# How do I get Ψ, Δ and an oxide thickness from four CCD frames of a rotating-polariser ellipsometer?

## Question

An in-situ ellipsometer looks at a wafer in an SiO₂ etch chamber. Steady, unpolarised light passes an ideal polariser that turns at $f$ = 12.5 Hz and is reflected from the wafer at an angle of incidence $\varphi$ = 70°. It then passes a fixed ideal analyser at azimuth $A$ = 45° and enters a spectrometer with a linear CCD array.

Each pixel integrates the light, without gaps, over frames in which the polariser turns by 45°. Pixel 0 starts its first frame when the polariser axis lies in the plane of incidence. The pixels are read in sequence, so the frames of pixel $k$ start later by $k\tau$, with $\tau$ = 2 × 10⁻⁶ s.

Pixel $k$ = 600 receives the wavelength $\lambda$ = 600 nm. The made-up readings of this exercise, for four successive frames, are:

| Frame $j$ | 1 | 2 | 3 | 4 |
|---|---|---|---|---|
| Charge $Q_j$ (electrons) | 50310 | 71460 | 57870 | 36520 |

Plasma glow and dark current add a constant mean background of $B$ = 4000 electrons to each frame. Take $B$ as known without error, the detector as linear, and shot noise as the sole noise.

The wafer is a model system: one uniform, isotropic oxide film of assumed index $n_1$ = 1.46 on a semi-infinite substrate of assumed index $n_2$ = 3.9. Both indices are real, and the chamber has $n_0=1$. The film is thinner than 150 nm, and its thickness is taken as constant during the four frames.

1. How do the Fourier coefficients of the signal follow from four integrals, when I have no instantaneous samples?
2. What are $\Psi$ and $\Delta$ at this pixel?
3. How thick is the oxide?
4. What uncertainty does shot noise give that thickness?
5. How far off is the thickness if I ignore the background, the readout delay or the averaging within a frame?

## Answer

The signal contains three unknowns: a mean level and two modulation coefficients. Each frame is a linear combination of them, so four frames give the three unknowns and one check. The combinations that separate them are sums and differences of the four charges.

### Conventions and the signal

The polariser azimuth $P$ and the analyser azimuth $A$ are measured from the p direction towards the s direction. The directions p, s and propagation form a right-handed set in both the incident and the reflected beam. The polariser turns towards increasing $P$ at the angular speed $\omega=2\pi f$. A phase delay $\delta$ multiplies a complex field amplitude by $e^{-i\delta}$, and the ellipsometric angles are defined by

$$\rho=\frac{r_p}{r_s}=\tan\Psi\,e^{i\Delta},\qquad 0\le\Psi\le\frac{\pi}{2}.$$

Because the source is unpolarised, the field behind the polariser has an amplitude independent of $P$, with p and s components proportional to $\cos P$ and $\sin P$. Reflection multiplies these by $r_p$ and $r_s$, and the analyser projects the result onto its axis:

$$E\propto r_p\cos P\cos A+r_s\sin P\sin A .$$

Taking the squared modulus and dropping the constant factor $|r_s|^2\cos^2A$ gives

$$|E|^2\propto\tan^2\Psi\cos^2P+\tan^2A\,\sin^2P+2\tan\Psi\tan A\cos\Delta\,\sin P\cos P .$$

With the double-angle formulas, the rate at which the pixel collects signal electrons is

$$I=I_0\,(1+\alpha\cos2P+\beta\sin2P),\tag{1}$$

where

$$\alpha=\frac{\tan^2\Psi-\tan^2A}{\tan^2\Psi+\tan^2A},\qquad \beta=\frac{2\tan\Psi\tan A\cos\Delta}{\tan^2\Psi+\tan^2A}.\tag{2}$$

The signal repeats after half a turn of the polariser. This optical period lasts $1/(2f)$ = 40 ms, and each frame is one quarter of it, 10 ms.

### 1. The Hadamard sums

Pixel $k$ starts its first frame at the azimuth $P_k=\omega k\tau$. Let $\theta=P-P_k$ be the angle turned since then. Substituting $P=\theta+P_k$ in (1) gives a signal of the same form,

$$I=I_0\,(1+\alpha'\cos2\theta+\beta'\sin2\theta),$$

with $\alpha'=\alpha\cos2P_k+\beta\sin2P_k$ and $\beta'=-\alpha\sin2P_k+\beta\cos2P_k$. For pixel 0 the primed and unprimed coefficients coincide.

Since $dt=d\theta/\omega$, the signal charge in frame $j$, which is the reading less the background, is

$$S_j=Q_j-B=\frac1\omega\int_{(j-1)\pi/4}^{j\pi/4}I\,d\theta .$$

The two harmonic terms integrate to

$$\int_{(j-1)\pi/4}^{j\pi/4}\cos2\theta\,d\theta=\frac12\left[\sin\frac{j\pi}{2}-\sin\frac{(j-1)\pi}{2}\right]=\frac{h_j}{2},$$

$$\int_{(j-1)\pi/4}^{j\pi/4}\sin2\theta\,d\theta=\frac12\left[\cos\frac{(j-1)\pi}{2}-\cos\frac{j\pi}{2}\right]=\frac{g_j}{2},$$

with the sign patterns $h=(1,-1,-1,1)$ and $g=(1,1,-1,-1)$. Therefore

$$S_j=\frac{I_0}{\omega}\left(\frac{\pi}{4}+\frac{h_j\alpha'+g_j\beta'}{2}\right).\tag{3}$$

The patterns $(1,1,1,1)$, $h_j$, $g_j$ and $h_jg_j$ are mutually orthogonal and form the rows of a Hadamard matrix. Applied to (3), each of the first three rows picks out one term, and the fourth gives zero:

$$\begin{pmatrix}H_0\\H_1\\H_2\\H_3\end{pmatrix}=\begin{pmatrix}1&1&1&1\\1&-1&-1&1\\1&1&-1&-1\\1&-1&1&-1\end{pmatrix}\begin{pmatrix}S_1\\S_2\\S_3\\S_4\end{pmatrix}=\frac{I_0}{\omega}\begin{pmatrix}\pi\\2\alpha'\\2\beta'\\0\end{pmatrix}.$$

Dividing by $H_0$ removes $I_0/\omega$, and with it the lamp brightness and the pixel's sensitivity:

$$\boxed{\alpha'=\frac{\pi}{2}\,\frac{S_1-S_2-S_3+S_4}{S_1+S_2+S_3+S_4},\qquad \beta'=\frac{\pi}{2}\,\frac{S_1+S_2-S_3-S_4}{S_1+S_2+S_3+S_4}}\tag{4}$$

The factor $\pi/2$ comes from the square-wave weighting of the signal. Forming $H_1$ amounts to multiplying the signal by a square wave with the sign of $\cos2\theta$. The mean of $|\cos2\theta|$ is $2/\pi$, so $H_1/H_0=2\alpha'/\pi$.

Subtracting $B$ from your readings gives:

| Frame | Signal (electrons) | Sum | Value (electrons) |
|---|---|---|---|
| $S_1$ | 46310 | $H_0$ | 200160 |
| $S_2$ | 67460 | $H_1$ | -42500 |
| $S_3$ | 53870 | $H_2$ | 27380 |
| $S_4$ | 32520 | $H_3$ | 200 |

The mean signal rate is $I_0=\omega H_0/\pi$ = 5.00 × 10⁶ electrons per second, and (4) gives

$$\alpha'=-0.3335,\qquad \beta'=0.2149.$$

The fourth sum is the check. For independent Poisson counts its variance is the total collected charge, $H_0+4B$, so its standard deviation is 465 electrons. The value of $H_3$ lies within one standard deviation of zero, as is consistent with (3).

### 2. The ellipsometric angles

The readout delay is $k\tau$ = 1.20 ms, during which the polariser turns by $P_k$ = 5.40°. Inverting the rotation that defined the primed coefficients,

$$\begin{aligned}\alpha&=\alpha'\cos2P_k-\beta'\sin2P_k=-0.3679,\\ \beta&=\alpha'\sin2P_k+\beta'\cos2P_k=0.1486.\end{aligned}\tag{5}$$

From (2), $(1+\alpha)/(1-\alpha)=\tan^2\Psi/\tan^2A$. For $0<A<\pi/2$ it also follows that $\sqrt{1-\alpha^2}=2\tan\Psi\tan A/(\tan^2\Psi+\tan^2A)$. Hence

$$\tan\Psi=\tan A\,\sqrt{\frac{1+\alpha}{1-\alpha}},\qquad \cos\Delta=\frac{\beta}{\sqrt{1-\alpha^2}}.\tag{6}$$

The values are $\tan\Psi$ = 0.6798 and $\cos\Delta$ = 0.1598, so

**Ψ = 34.2° and Δ = ±80.8°.**

The readings leave the sign of $\Delta$ open, because (2) contains $\Delta$ through its cosine.

### 3. The oxide thickness

For medium $i$ define $q_i=\sqrt{n_i^2-\sin^2\varphi}$, and put $\eta_i=q_i$ for s light and $\eta_i=q_i/n_i^2$ for p light. In the convention above, the Fresnel coefficients of the top and bottom interfaces are

$$a=\frac{\eta_0-\eta_1}{\eta_0+\eta_1},\qquad b=\frac{\eta_1-\eta_2}{\eta_1+\eta_2}.$$

The Airy sum of the multiple reflections in a film of thickness $L$ gives, for each polarisation,

$$r=\frac{a+b\,e^{-i\delta}}{1+ab\,e^{-i\delta}},\qquad \delta=\frac{2\pi L}{L_0},\qquad L_0=\frac{\lambda}{2q_1}.\tag{7}$$

Here $q_0$ = 0.3420, $q_1$ = 1.1174 and $q_2$ = 3.7851, so the thickness period is $L_0$ = 268.5 nm.

Because $a$ and $b$ are real, the reflectance depends on the thickness through $x=\cos\delta$:

$$|r|^2=\frac{u+wx}{v+wx},\qquad u=a^2+b^2,\quad v=1+a^2b^2,\quad w=2ab .$$

| Polarisation | $a$ | $b$ | $u$ | $v$ | $w$ |
|---|---|---|---|---|---|
| p | -0.2103 | 0.3562 | 0.1711 | 1.0056 | -0.1498 |
| s | -0.5313 | -0.5442 | 0.5784 | 1.0836 | 0.5782 |

Write $T=\tan^2\Psi=|r_p|^2/|r_s|^2$, which is 0.4621 from (6). Then

$$T=\frac{(u_p+w_px)(v_s+w_sx)}{(v_p+w_px)(u_s+w_sx)}.\tag{8}$$

Clearing the denominator gives the quadratic $c_2x^2+c_1x+c_0=0$, with

$$\begin{aligned}c_2&=(T-1)\,w_pw_s=0.04660,\\ c_1&=T(u_sw_p+v_pw_s)-(u_pw_s+v_sw_p)=0.29207,\\ c_0&=T\,u_sv_p-u_pv_s=0.08337.\end{aligned}$$

Its roots are -0.2998 and -5.97. The second lies outside $[-1,1]$ and cannot be a cosine. The first gives $\delta$ = 1.875 rad as the smallest positive phase, and

$$L=\frac{L_0}{2\pi}\arccos x=80.1\ \text{nm}.$$

The same $x$ belongs to $L_0-L$ = 188.4 nm, and to either thickness plus a whole number of periods. Replacing $\delta$ by $-\delta$ in (7) turns $\rho$ into its complex conjugate, which leaves $\Psi$ and $\cos\Delta$ unchanged. All these thicknesses therefore give the same $\alpha$ and $\beta$. The bound of 150 nm selects the smallest.

The choice between these thicknesses is illustrated by plotting $\alpha$ and $\beta$ from (2) and (7) against $L$, for the assumed indices and with $\lambda$ = 600 nm, $\varphi$ = 70° and $A$ = 45° held fixed. The model curve for $\alpha$ meets the value from the readings, -0.3679, twice in one period, at 80.1 nm and 188.4 nm. Both model curves are symmetric about $L_0/2$, so $\beta$ is also the same at these two thicknesses and cannot tell them apart.

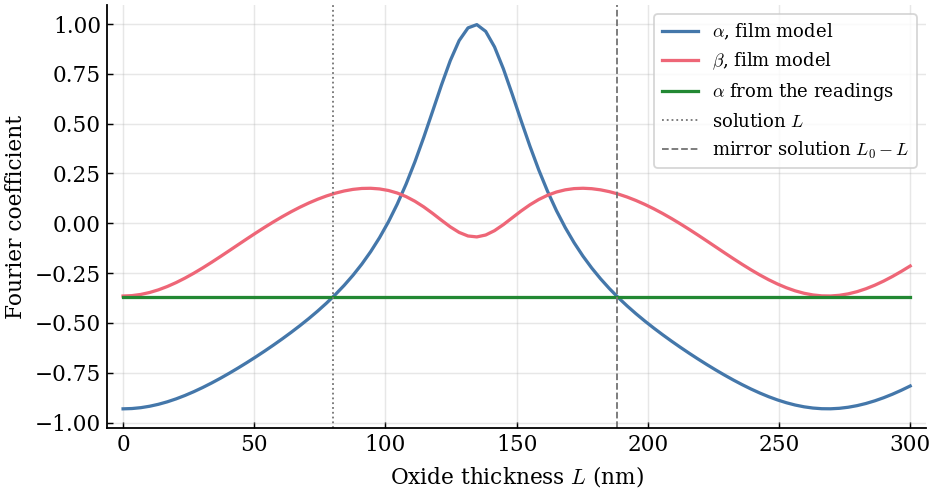

The thickness was found from $\alpha$ alone, so $\beta$ provides a test of the film model. Inserting $L$ in (7) gives $\Delta$ = +80.8°, which fixes the sign within the model. Equation (2) then predicts $\beta$ = 0.1481, against 0.1486 from the readings.

### 4. Shot noise

The readings $Q_j$ are independent Poisson variables with variances $S_j+B$. I propagate their fluctuations to first order and use the observed values as estimates of the means. Differentiating (4),

$$\frac{\partial\alpha'}{\partial Q_j}=\frac{\pi h_j/2-\alpha'}{H_0},\qquad \frac{\partial\beta'}{\partial Q_j}=\frac{\pi g_j/2-\beta'}{H_0}.$$

Each variance or covariance is the sum over $j$ of a product of two such derivatives, weighted by $S_j+B$. From (3), the mean charges obey

$$\sum_jh_jS_j=\frac{2\alpha'H_0}{\pi},\qquad \sum_jg_jS_j=\frac{2\beta'H_0}{\pi},\qquad \sum_jh_jg_jS_j=0 .$$

The patterns $h_j$, $g_j$ and $h_jg_j$ each sum to zero, and $h_j^2=g_j^2=1$. With the column vector $\mathbf m=(\alpha',\beta')^{\mathsf T}$ and the unit matrix $\mathbf 1$, the covariance matrix becomes

$$\Sigma=\frac{1}{H_0^2}\left[\frac{\pi^2}{4}(H_0+4B)\,\mathbf 1-(H_0-4B)\,\mathbf m\mathbf m^{\mathsf T}\right].$$

The rotation (5) leaves the unit matrix unchanged and turns $\mathbf m$ into $(\alpha,\beta)^{\mathsf T}$. Thus

$$\sigma_\alpha^2=\frac{(\pi^2/4)(H_0+4B)-\alpha^2(H_0-4B)}{H_0^2},\tag{9}$$

and the same formula holds for $\sigma_\beta^2$ with $\beta$ in place of $\alpha$. The results are $\sigma_\alpha$ = 0.00356 and $\sigma_\beta$ = 0.00363. The predicted and observed $\beta$ of part 3 differ by less than $\sigma_\beta$.

To convert $\sigma_\alpha$ into a thickness, use $d\alpha/d\ln T=(1-\alpha^2)/2$ from (2) and $dx/dL=-(2\pi/L_0)\sin\delta$. The logarithmic derivative of (8) is

$$G=\frac{d\ln T}{dx}=\frac{w_p}{u_p+w_px}-\frac{w_p}{v_p+w_px}-\frac{w_s}{u_s+w_sx}+\frac{w_s}{v_s+w_sx}=-1.343.$$

The chain rule then gives

$$\frac{d\alpha}{dL}=-\frac{\pi}{L_0}\,(1-\alpha^2)\,G\sin\delta=0.0130\ \text{nm}^{-1},$$

so $\sigma_L=\sigma_\alpha/|d\alpha/dL|$ = 0.27 nm. For the model film with its assumed indices, one optical period yields

**L = (80.13 ± 0.27) nm,**

where the uncertainty is one standard deviation of shot noise.

### 5. The cost of skipping a step

Each omission changes the value of $\alpha$ that enters (6):

- **Background left in.** A constant $B$ cancels in $H_1$ and $H_2$ but adds $4B$ to $H_0$. Both coefficients shrink by the factor $H_0/(H_0+4B)$ = 0.926.
- **Readout delay ignored.** The rotation (5) is left out, so $\alpha'$ is used in place of $\alpha$.
- **Averaging ignored.** Each $S_j$ is taken as the frame duration times the rate at the frame centre, $\theta_j=(2j-1)\pi/8$. There $\cos2\theta_j=h_j/\sqrt2$ and $\sin2\theta_j=g_j/\sqrt2$, so $\sqrt2$ replaces $\pi/2$ in (4). Both coefficients shrink by the factor $2\sqrt2/\pi$ = 0.900.

Solving (8) again for each case gives:

| Treatment | Value used for $\alpha$ | Thickness (nm) | Shift (nm) |
|---|---|---|---|
| Complete | -0.3679 | 80.1 | 0 |
| Background left in | -0.3407 | 82.2 | +2.0 |
| Readout delay ignored | -0.3335 | 82.7 | +2.6 |
| Averaging ignored | -0.3312 | 82.9 | +2.7 |

Each shift exceeds five times $\sigma_L$, and each makes the remaining oxide appear thicker. The check sum $H_3$ reveals none of them: a constant background cancels in it, its mean is zero for any starting azimuth $P_k$, and the prefactor in (4) does not enter it.